A carbon surface is etched by argon ions and oxygen atoms working together. An oxygen atom sticks to a bare site; an ion then clears the covered site, and carbon leaves as CO. Each carbon atom therefore costs two waits, one for oxygen and one for an ion. The ions arrive as a parallel beam and the oxygen atoms equally from all directions, so tilting the surface by 60° lengthens only one of the waits. The curves follow from a steady-state balance of covered and bare sites, with rough but plausible process values.

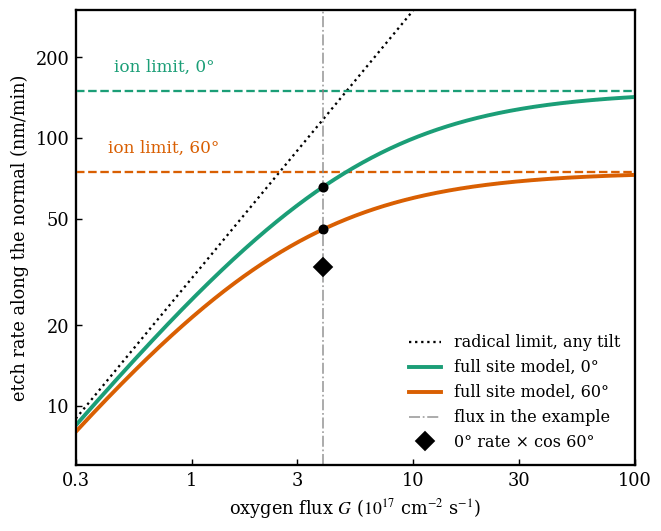

**The dotted line: only oxygen is scarce.** Suppose ions clear every site at once. The surface stays bare, 5% of the arriving oxygen atoms stick, and each removes one carbon atom. At $G=1$ on the axis, $5\times10^{15}$ carbon atoms leave each cm² per second. Carbon holds $1.0\times10^{23}$ atoms per cm³, so the surface recedes at $5\times10^{-8}$ cm/s, or 30 nm/min. Twice the oxygen gives twice the rate. One line serves every tilt, because an unobstructed surface collects the same oxygen flux whichever way it faces.

**The dashed lines: only ions are scarce.** Now let oxygen cover every site. Each ion removes two carbon atoms, and more oxygen changes nothing, so the lines are horizontal. At 60° the beam is spread over twice the area, which halves the ion flux and lowers the ceiling by a factor of $\cos 60^\circ = 1/2$. The yield per ion on a covered surface is assumed not to depend on angle; on real surfaces it can.

**The solid curves: both waits count.** Successive waits add, and a wait is the inverse of a rate:

$$\frac{1}{R}=\frac{1}{R_{\rm oxygen}}+\frac{1}{R_{\rm ion}}$$

Here $R$ is the etch rate, $R_{\rm oxygen}$ the dotted line and $R_{\rm ion}$ the dashed line for that tilt. The longer wait dominates, so each curve leaves the dotted line and bends towards its ceiling. Where the dotted line crosses the upper dashed line, the two waits are equal and the rate must be half the ceiling. Go straight down from that crossing to the teal curve: it is just passing through the lower dashed line, which lies at exactly half the height of the upper one.

**From one solid curve to the other: a diagonal slide.** Halve both the ion flux and the oxygen flux, and every event on the surface happens half as often. The rate halves, and nothing else changes. On these logarithmic axes, that moves a point left by a factor of two and down by a factor of two, parallel to the dotted line. Sliding the whole teal curve this way produces the orange one.

Tilting, however, halves only the ions. To find the tilted rate at the marked flux, just below 4, start on the teal curve at twice that flux, just below 8. Read the rate there and halve it. The result is the height of the lower black dot.

**The diamond: what the cosine alone would give.** It takes the teal rate at the marked flux and halves it, with no step to the right. The lower dot lies above the diamond because the teal curve is still climbing between 4 and 8. Physically, the tilted surface receives twice as much oxygen per ion, so each ion finds more sites ready to be cleared. This too can be seen: the height of a solid curve as a fraction of its own ceiling is the fraction of covered sites, and the dot on the orange curve sits closer to its ceiling than the dot on the teal curve does to its own.

**The spacing of the solid curves** now follows from the slope. Towards the left, the teal curve rises almost in proportion to the flux. Doubling the oxygen then nearly cancels the halving, and tilt costs almost nothing. Towards the right, the curve is nearly flat, extra oxygen brings little, and the cosine law returns. From left to right, the gap between the solid curves thus widens from about 6% to nearly a factor of two, as the longer wait passes from oxygen, which tilting leaves alone, to the ions, which it thins out.